# The orbital factor of a $T_1$ term and the $g$ value of octahedral Co²⁺

## 1. Premises

I want the matrix of the orbital angular momentum inside the lowest orbital triplet of an octahedral $d^7$ ion such as Co²⁺, and from it the spin–orbit levels and the $g$ value of the lowest level. Angular momenta are in units of $\hbar$, with Condon–Shortley phases. The axes $x,y,z$ are the fourfold axes of the octahedron. Electron $i$ has orbital angular momentum $\mathbf l_i$ and spin $\mathbf s_i$, and the totals are $\mathbf L$ and $\mathbf S$. The results hold under five premises.

1. **States.** Seven electrons occupy one $d$ shell with a common radial function. I keep the quartets, $S=3/2$, and leave the states with $S=1/2$ out of the state space.

2. **Repulsion.** The electron repulsion is independent of spin and invariant under rotations, so it is a constant on each free-ion term. I put $^4F$ at zero and $^4P$ at $15B$, where $B>0$ is the Racah parameter.

3. **Ligand field.** The field $V$ is a sum of one-electron operators of octahedral symmetry. It puts the $t_{2g}$ orbitals ($xy$, $yz$, $zx$) at $-4Dq$ and the $e_g$ orbitals ($x^2-y^2$, $3z^2-r^2$) at $+6Dq$, with $Dq>0$.

4. **Spin–orbit and Zeeman operators.** I set the spin $g$ factor to 2. For a magnetic flux density $b$ along $z$ I take
$$H_{\rm so}=k\zeta\sum_i\mathbf l_i\cdot\mathbf s_i,\qquad H_Z=\mu_B b\,(kL_z+2S_z).$$
Here $\zeta>0$ is the one-electron spin–orbit constant and $\mu_B$ is the Bohr magneton. The orbital reduction factor $k$, with $0<k\le1$, is a parameter of the model. It is the same for all $d$ orbitals and in both operators.

5. **Order of the perturbations.** I diagonalise the repulsion and the ligand field together. I then treat $H_{\rm so}$ to first order inside the lowest term, and $H_Z$ to first order inside a spin–orbit level. I thus take the spin–orbit splittings to be small against the distance to the next term, and the Zeeman splitting to be small against the spin–orbit splittings.

## 2. The quartets as a two-electron problem

The repulsion and the ligand field do not act on spin, so I can find the orbital states from the component $M_S=3/2$. It has five electrons with spin up and two with spin down. The five occupy each $d$ orbital once. This filled set is invariant under rotations and carries no orbital angular momentum, and its ligand-field energy is $3(-4Dq)+2(6Dq)=0$. The orbital state is therefore that of the two spin-down electrons. I write $|m,m'|$ for the normalised determinant in which they occupy the orbitals with $l_z=m$ and $m'$, the spin-up set being understood.

There are ten such determinants. Each is a quartet, since seven $d$ electrons cannot have $M_S$ above $3/2$. The numbers of determinants with $M_L=3,2,1,0$ are $1,1,2,2$. The space therefore consists of one term with $L=3$ and one with $L=1$, the $^4F$ and $^4P$ of premise 2.

I need their members with $M_L=0$, which are combinations of

$$u=|1,-1|,\qquad v=|2,-2|.$$

The one-electron rule $l_+|m\rangle=\sqrt{6-m(m+1)}\,|m+1\rangle$ gives

$$L_+u=2\,|2,-1|+\sqrt6\,|1,0|,\qquad L_+v=2\,|2,-1|.$$

On states with $M_L=0$ the operator $\mathbf L^2$ equals $L_-L_+$. Its matrix elements are then the scalar products of the two vectors just found, and in the basis $(u,v)$

$$\mathbf L^2=\begin{pmatrix}10&4\\4&4\end{pmatrix}.$$

The eigenvalues are 12 and 2, which are $L(L+1)$ for $L=3$ and $L=1$. The normalised eigenvectors are

$$|F_z\rangle=\frac{2u+v}{\sqrt5},\qquad |P_z\rangle=\frac{-u+2v}{\sqrt5}.\tag{1}$$

Equation (1) fixes the relative phase of the two terms, and with it the sign of the mixing coefficient below.

## 3. The two $T_1$ triplets

The matrices of rotations and of $\mathbf L$ inside a term are fixed by the value of $L$. I may therefore represent the orbital states of a term by harmonic polynomials of degree $L$ in an auxiliary vector $(x,y,z)$ of length $r$. I use this correspondence for proper rotations. Under inversion every $d^7$ state is even, so every term carries the subscript $g$.

For $L=1$ the polynomials are $x,y,z$, which span the representation $T_1$ of the octahedral rotation group. For $L=3$ I choose the seven polynomials

$$f_x=x(5x^2-3r^2),\qquad t_x=x(y^2-z^2),\qquad xyz,$$

where $f_y,f_z$ and $t_y,t_z$ follow by cyclic permutation. A rotation of the octahedron permutes the coordinates and changes their signs. The factor $5x^2-3r^2$ is unaffected by sign changes, so $f_x,f_y,f_z$ transform with the same matrices as $x,y,z$ and span $T_1$. The three $t$ functions span $T_2$, and $xyz$ spans $A_2$. Hence

$${}^4F\to{}^4T_{1g}+{}^4T_{2g}+{}^4A_{2g},\qquad {}^4P\to{}^4T_{1g}.$$

The polynomials $f_z$ and $z$ are the members with $M_L=0$, so the two states in (1) are the $z$ components of the two $T_1$ triplets. I generate the partners $|F_x\rangle,|F_y\rangle$ and $|P_x\rangle,|P_y\rangle$ from them by the threefold rotation that permutes the axes. By Schur's lemma, an operator with octahedral symmetry does not connect different components of these triplets, and it has the same $2\times2$ matrix for each of the three components. It is enough to calculate that matrix for $z$.

## 4. Mixing by the ligand field

A determinant changes by no more than a phase when its orbitals are mixed unitarily among themselves. The orbitals $m=\pm1$ span the same plane as $zx$ and $yz$, so $u$ has both spin-down electrons in $t_{2g}$. The orbitals $m=\pm2$ span the same plane as $xy$ and $x^2-y^2$, so $v$ has one in $t_{2g}$ and one in $e_g$. With the spin-up set included, $u$ belongs to $t_{2g}^5e_g^2$ and $v$ to $t_{2g}^4e_g^3$, and

$$Vu=-8Dq\,u,\qquad Vv=+2Dq\,v.$$

Inserting (1), I find

$$V_{FF}=\frac{4(-8)+2}{5}Dq=-6Dq,\qquad V_{PP}=\frac{-8+4\cdot2}{5}Dq=0,$$

$$V_{FP}=\frac{(-2)(-8)+2\cdot2}{5}Dq=4Dq.$$

Adding the repulsion gives, in the basis $(F,P)$,

$$H_{T_1}=\begin{pmatrix}-6Dq&4Dq\\4Dq&15B\end{pmatrix}.\tag{2}$$

I write the lower eigenstate, of energy $E_-$, as

$$|\Psi_\alpha\rangle=\frac{|F_\alpha\rangle+c\,|P_\alpha\rangle}{\sqrt{1+c^2}},\qquad \alpha=x,y,z,\tag{3}$$

with $c$ real because (2) is real. The two rows of the eigenvalue equation are

$$E_-=-6Dq+4Dq\,c,\qquad 4Dq+15B\,c=E_-c.\tag{4}$$

Eliminating $E_-$ leaves $4Dq\,c^2-(15B+6Dq)\,c-4Dq=0$. The product of the two roots is $-1$, so they have opposite signs, and the first row of (4) assigns the lower energy to the negative one. With the numerator rationalised, that root is

$$c=-\frac{8Dq}{15B+6Dq+R},\qquad R=\sqrt{(15B+6Dq)^2+(8Dq)^2}.\tag{5}$$

To find the range of $c$, I divide the quadratic by $4Dq\,c$:

$$c-\frac1c=\frac32+\frac{15B}{4Dq}.\tag{6}$$

The left side increases with $c$, since its derivative is $1+1/c^2$, and the right side decreases with $Dq/B$. Thus $c$ falls monotonically as $Dq/B$ grows. By (5) it runs from 0 in the weak-field limit, $Dq/B\to0$, to $-1/2$ in the strong-field limit, $Dq/B\to\infty$. Both limits are taken within the quartet space of premise 1.

I still have to show that (3) is the lowest quartet. Two spin-down electrons in $t_{2g}$ give three states, which form the $T_1$ triplet containing $u$. One in $t_{2g}$ and one in $e_g$ give $T_1+T_2$, with field energy $2Dq$. Two in $e_g$ give $A_2$, with field energy $12Dq$. The terms $T_2$ and $A_2$ each occur once and belong to $^4F$, so these field energies are their total energies. Since $c<0$, equation (4) puts $E_-$ below $-6Dq$, and therefore below both. The distance to $^4T_{2g}$ is

$$\Delta_T=2Dq-E_-=4Dq\,(2-c).\tag{7}$$

## 5. The effective orbital factor

On any $T_1$ triplet with components $|x\rangle,|y\rangle,|z\rangle$, I define an effective angular momentum $\tilde{\mathbf l}$ by

$$\langle\beta|\tilde l_\mu|\alpha\rangle=i\,\epsilon_{\mu\alpha\beta},$$

where $\epsilon$ is the Levi-Civita symbol. In particular $\langle y|\tilde l_z|x\rangle=i$. These are the matrices of an angular momentum 1 in the Cartesian basis, so they obey the angular-momentum commutation rules and $\tilde{\mathbf l}^2=2$.

The operator $\mathbf L$ transforms as $T_1$, and the product $T_1\times T_1=A_1+E+T_1+T_2$ contains $T_1$ once. By the Wigner–Eckart theorem for the octahedral group, the three matrices of $\mathbf L$ inside a triplet are then a common multiple of those of $\tilde{\mathbf l}$. With $\Pi$ the projector on the triplet, I define the orbital factor $A$ by

$$\Pi\,\mathbf L\,\Pi=-A\,\tilde{\mathbf l}.\tag{8}$$

One matrix element fixes it, namely $\langle y|L_z|x\rangle=-iA$. I evaluate this element with $L_z=-i(x\,\partial_y-y\,\partial_x)$ acting on the polynomials of section 3.

For the $P$ triplet, $L_zx=iy$, so

$$\langle P_y|L_z|P_x\rangle=i.$$

For the $F$ triplet I use the fact that $L_z$ commutes with multiplication by $r^2$, which gives $L_zf_x=iy\,(15x^2-3r^2)$. Substituting $r^2=x^2+y^2+z^2$ on both sides verifies the decomposition

$$L_zf_x=i\left(-\frac32\,f_y-\frac{15}{2}\,t_y\right).$$

The function $t_y$ belongs to $T_2$ and is orthogonal to the $T_1$ triplet. The functions $f_x$ and $f_y$ have equal norms, because a rotation carries one into the other. Therefore

$$\langle F_y|L_z|F_x\rangle=-\frac32\,i.$$

There is no element of $\mathbf L$ between $F$ and $P$, because $\mathbf L$ commutes with $\mathbf L^2$ and the two terms have different eigenvalues of $\mathbf L^2$. For the mixed state (3) the cross terms vanish, and

$$\langle\Psi_y|L_z|\Psi_x\rangle=i\,\frac{-\tfrac32+c^2}{1+c^2}.$$

Comparison with (8) gives the orbital factor:

$$\boxed{A=\frac{\tfrac32-c^2}{1+c^2}}\tag{9}$$

It is the average of $3/2$ for $F$ and $-1$ for $P$, with weights $1/(1+c^2)$ and $c^2/(1+c^2)$. The steps from (8) to (9) used neither the electron number nor the value of $c$, so (9) holds for any $T_1$ triplet of the form (3).

Written as $A=-1+\tfrac52/(1+c^2)$, the factor decreases as $c^2$ grows. For the lowest $d^7$ quartet, $c^2$ rises monotonically from 0 to $1/4$. Hence **$A$ falls monotonically from $3/2$ in the weak field to $1$ in the strong field.**

I can also eliminate $c$. For negative $c$, equation (6) reads $(1-c^2)/|c|=(15B+6Dq)/(4Dq)$. Squaring, adding 4 and taking the root gives $(1+c^2)/|c|=R/(4Dq)$. Rearranging (9) and inserting the ratio of these two expressions, I obtain

$$A=\frac14+\frac54\,\frac{1-c^2}{1+c^2}=\frac14+\frac54\,\frac{15B+6Dq}{R}.\tag{10}$$

The strong-field value has a direct check. From (1) and (3),

$$|\Psi_z\rangle=\frac{(2-c)\,u+(1+2c)\,v}{\sqrt{5(1+c^2)}},\tag{11}$$

so at $c=-1/2$ the state is $u$ and both spin-down electrons are in $t_{2g}$. Inside the $t_{2g}$ set, $l_z$ has the eigenvalues $+1$ and $-1$ on the orbitals $m=\pm1$. It has the eigenvalue 0 on $xy$, which it sends out of the set to $x^2-y^2$. The three pairs of these orbitals have projected $L_z$ equal to $+1$, $0$ and $-1$, in agreement with $|A|=1$.

## 6. Spin–orbit levels

I first reduce $H_{\rm so}$ within the quartets. For a fixed orbital component $\mu$, the operator $\sum_i l_{i\mu}\mathbf s_i$ is a vector in spin space. By the Wigner–Eckart theorem for the spin, it acts between states with $S=3/2$ as $O_\mu\mathbf S$, where $O_\mu$ is an orbital operator.

To identify $O_\mu$, I take the $z$ component of the spin in the states with $M_S=3/2$. The spin-up electrons contribute $+\tfrac12$ times their orbital angular momentum, which is zero. The spin-down electrons contribute $-\tfrac12$ times theirs, which is the whole of $L_\mu$. Thus $\tfrac32O_\mu=-\tfrac12L_\mu$, and

$$H_{\rm so}=k\lambda\,\mathbf L\cdot\mathbf S,\qquad \lambda=-\frac{\zeta}{3}<0.\tag{12}$$

This argument covers all ten orbital states, so the same $\lambda$ applies to $^4F$ and $^4P$.

By premise 5, I now project (12) on the twelve states of the lowest $^4T_{1g}$ term, three orbital components times four spin components. Equation (8) gives

$$H_{\rm so}\to-Ak\lambda\;\tilde{\mathbf l}\cdot\mathbf S=\gamma\;\tilde{\mathbf l}\cdot\mathbf S,\qquad \gamma=Ak|\lambda|>0.$$

The coefficient is positive because the minus sign in (8) cancels the sign of $\lambda$.

Since $\tilde{\mathbf l}$ is an angular momentum that commutes with $\mathbf S$, the sum $\mathbf J=\tilde{\mathbf l}+\mathbf S$ is an angular momentum too. Coupling 1 with $3/2$ gives $J=1/2$, $3/2$ and $5/2$. From $\mathbf J^2=\tilde{\mathbf l}^2+\mathbf S^2+2\,\tilde{\mathbf l}\cdot\mathbf S$, the energies relative to $E_-$ are

$$E_J=\frac{\gamma}{2}\left[J(J+1)-2-\frac{15}{4}\right].$$

| $J$ | Degeneracy | $E_J/\gamma$ | Height above the lowest level |
|---|---|---|---|
| $1/2$ | 2 | $-5/2$ | $0$ |
| $3/2$ | 4 | $-1$ | $3\gamma/2$ |
| $5/2$ | 6 | $+3/2$ | $4\gamma$ |

The energies weighted by their degeneracies sum to zero, as the vanishing trace of $\tilde{\mathbf l}\cdot\mathbf S$ requires. The $J=1/2$ doublet is lowest, and the gaps between successive levels are

$$\boxed{\Delta_1=E_{3/2}-E_{1/2}=\tfrac32Ak|\lambda|,\qquad \Delta_2=E_{5/2}-E_{3/2}=\tfrac52Ak|\lambda|}\tag{13}$$

## 7. The $g$ value of the lowest doublet

Inside the term, (8) turns the Zeeman operator into

$$H_Z\to\mu_Bb\,(-Ak\,\tilde l_z+2S_z).$$

Inside one level $J$, the projection theorem replaces each of the vectors $\mathbf S$ and $\tilde{\mathbf l}$ by a multiple of $\mathbf J$. Squaring $\tilde{\mathbf l}=\mathbf J-\mathbf S$ gives $\mathbf S\cdot\mathbf J=\tfrac12\left[J(J+1)+\tfrac{15}{4}-2\right]$, so

$$\mathbf S\to\sigma_J\,\mathbf J,\qquad \tilde{\mathbf l}\to(1-\sigma_J)\,\mathbf J,\qquad \sigma_J=\frac{\mathbf S\cdot\mathbf J}{J(J+1)}=\frac12+\frac{7}{8J(J+1)}.$$

For $J=1/2$ this gives $\mathbf S\to\tfrac53\mathbf J$ and $\tilde{\mathbf l}\to-\tfrac23\mathbf J$. I define $g$ by $H_Z\to g\mu_Bb\,J_z$, so that the doublet splits by $g\mu_Bb$. Then $g=2\cdot\tfrac53+(-Ak)\left(-\tfrac23\right)$, or

$$\boxed{g=\frac{10+2Ak}{3}}\tag{14}$$

The projection theorem gives the same multiples for all three Cartesian components, so $g$ is independent of the direction of the field.

I check (14) on the wavefunction itself. In the basis $|\tilde m,M_S\rangle$, with $\tilde m$ the eigenvalue of $\tilde l_z$, the states with $J_z=1/2$ are $|{-1},\tfrac32\rangle$, $|0,\tfrac12\rangle$ and $|1,-\tfrac12\rangle$. In that order, $\tilde{\mathbf l}\cdot\mathbf S=\tilde l_zS_z+\tfrac12(\tilde l_+S_-+\tilde l_-S_+)$ has the matrix

$$\begin{pmatrix}-3/2&\sqrt6/2&0\\ \sqrt6/2&0&\sqrt2\\0&\sqrt2&-1/2\end{pmatrix}.$$

Its normalised eigenvector for the eigenvalue $-5/2$ is

$$|+\rangle=\frac{1}{\sqrt2}\,|{-1},\tfrac32\rangle-\frac{1}{\sqrt3}\,|0,\tfrac12\rangle+\frac{1}{\sqrt6}\,|1,-\tfrac12\rangle.$$

The weights $1/2$, $1/3$ and $1/6$ give

$$\langle S_z\rangle=\frac34+\frac16-\frac1{12}=\frac56,\qquad \langle\tilde l_z\rangle=-\frac12+\frac16=-\frac13.$$

The Zeeman shift of $|+\rangle$ is therefore $\mu_Bb\,(5+Ak)/3$. Its time-reversed partner shifts by the opposite amount, and the difference reproduces (14).

Three consequences follow from (13) and (14). First, the orbital moment adds to the spin moment in the doublet: $\langle L_z\rangle=A/3$ has the sign of $\langle S_z\rangle$, and $g$ consists of a spin part $10/3$ and a positive orbital part $2Ak/3$. Second, the range of $A$ confines $g$ between $(10+2k)/3$ in the strong field and $(10+3k)/3$ in the weak field, which for $k=1$ are $4$ and $13/3$. Third, $A$ and $k$ enter both results through their product, and eliminating it gives

$$\Delta_1=\tfrac34\,(3g-10)\,|\lambda|,\qquad \Delta_2=\tfrac53\,\Delta_1.$$

## 8. Numerical illustration: a model site for KCoF₃

As a model of a Co²⁺ site in KCoF₃, I take one regular CoF₆ octahedron with no coupling to other magnetic ions. I quote energies as wavenumbers. The assumed parameters are $Dq$ = 800 cm⁻¹, $B$ = 900 cm⁻¹, $\zeta$ = 540 cm⁻¹ and $k$ = 0.9. All numbers below belong to this model and are not properties of the compound.

The field ratio is $Dq/B$ = 0.889, and (5) gives $c$ = −0.170. The lowest triplet thus contains 2.80 % of $^4P$. By (11), the weight of the configuration $t_{2g}^5e_g^2$ in it is 91.5 %. Equation (9) gives $A$ = 1.430, which is nearer to the weak-field limit than to the strong-field limit.

The ratio $Dq/B$ alone fixes $A$ through (10), and the figure shows this dependence on a logarithmic axis, within the quartet space of premise 1. The factor falls monotonically from $3/2$ to $1$ and passes the halfway value $5/4$ only at $Dq/B$ = 3.2. The model site, marked at $Dq/B$ = 0.889, lies on the early part of this descent.

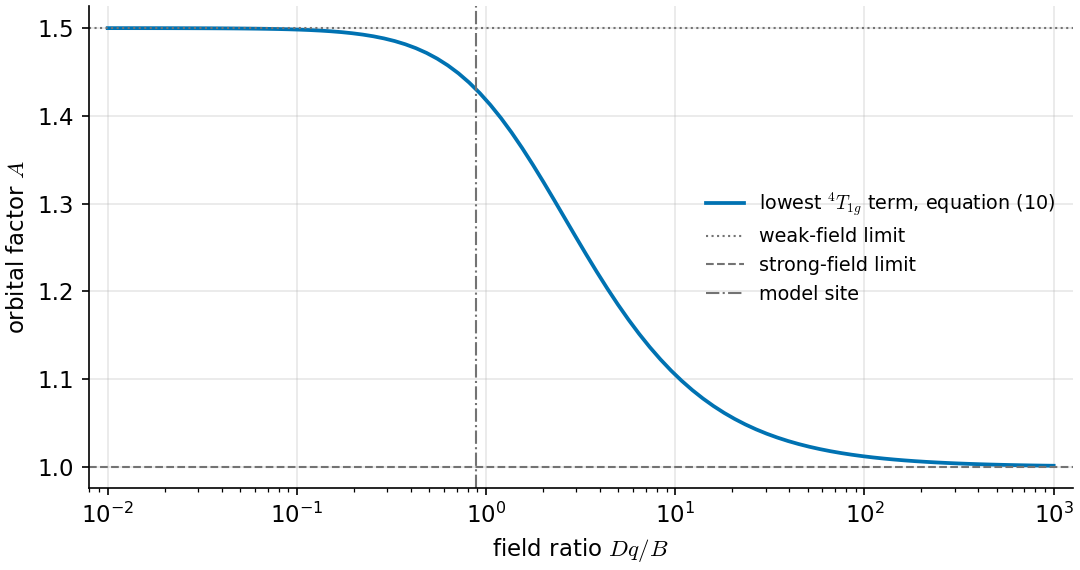

With $\lambda$ = −180 cm⁻¹ from (12) and $Ak$ = 1.287, the coupling constant is $\gamma$ = 232 cm⁻¹. The table gives the results of (13) and (14), together with the two limits of $A$ at the same $k$ and $\lambda$.

| Quantity | Weak-field limit | Model site | Strong-field limit |
|---|---|---|---|
| $A$ | $3/2$ | 1.430 | $1$ |
| $\Delta_1$ in cm⁻¹ | 364 | 347 | 243 |
| $\Delta_2$ in cm⁻¹ | 608 | 579 | 405 |
| $g$ | 4.23 | 4.19 | 3.93 |

For the two ratios that premise 5 takes to be small, I need the next term and a value of the field. The next quartet is $^4T_{2g}$, at $\Delta_T$ = 6943 cm⁻¹ by (7). The whole spin–orbit spread is $4\gamma$ = 927 cm⁻¹, so $4\gamma/\Delta_T$ = 0.13. At $b$ = 1 T the doublet splits by 1.96 cm⁻¹, which is 0.56 % of $\Delta_1$.

The lowest level of the model site is therefore an isotropic doublet lying 347 cm⁻¹ below the $J=3/2$ level. Its spin part $10/3$ and its orbital part 0.86 add to $g$ = 4.19.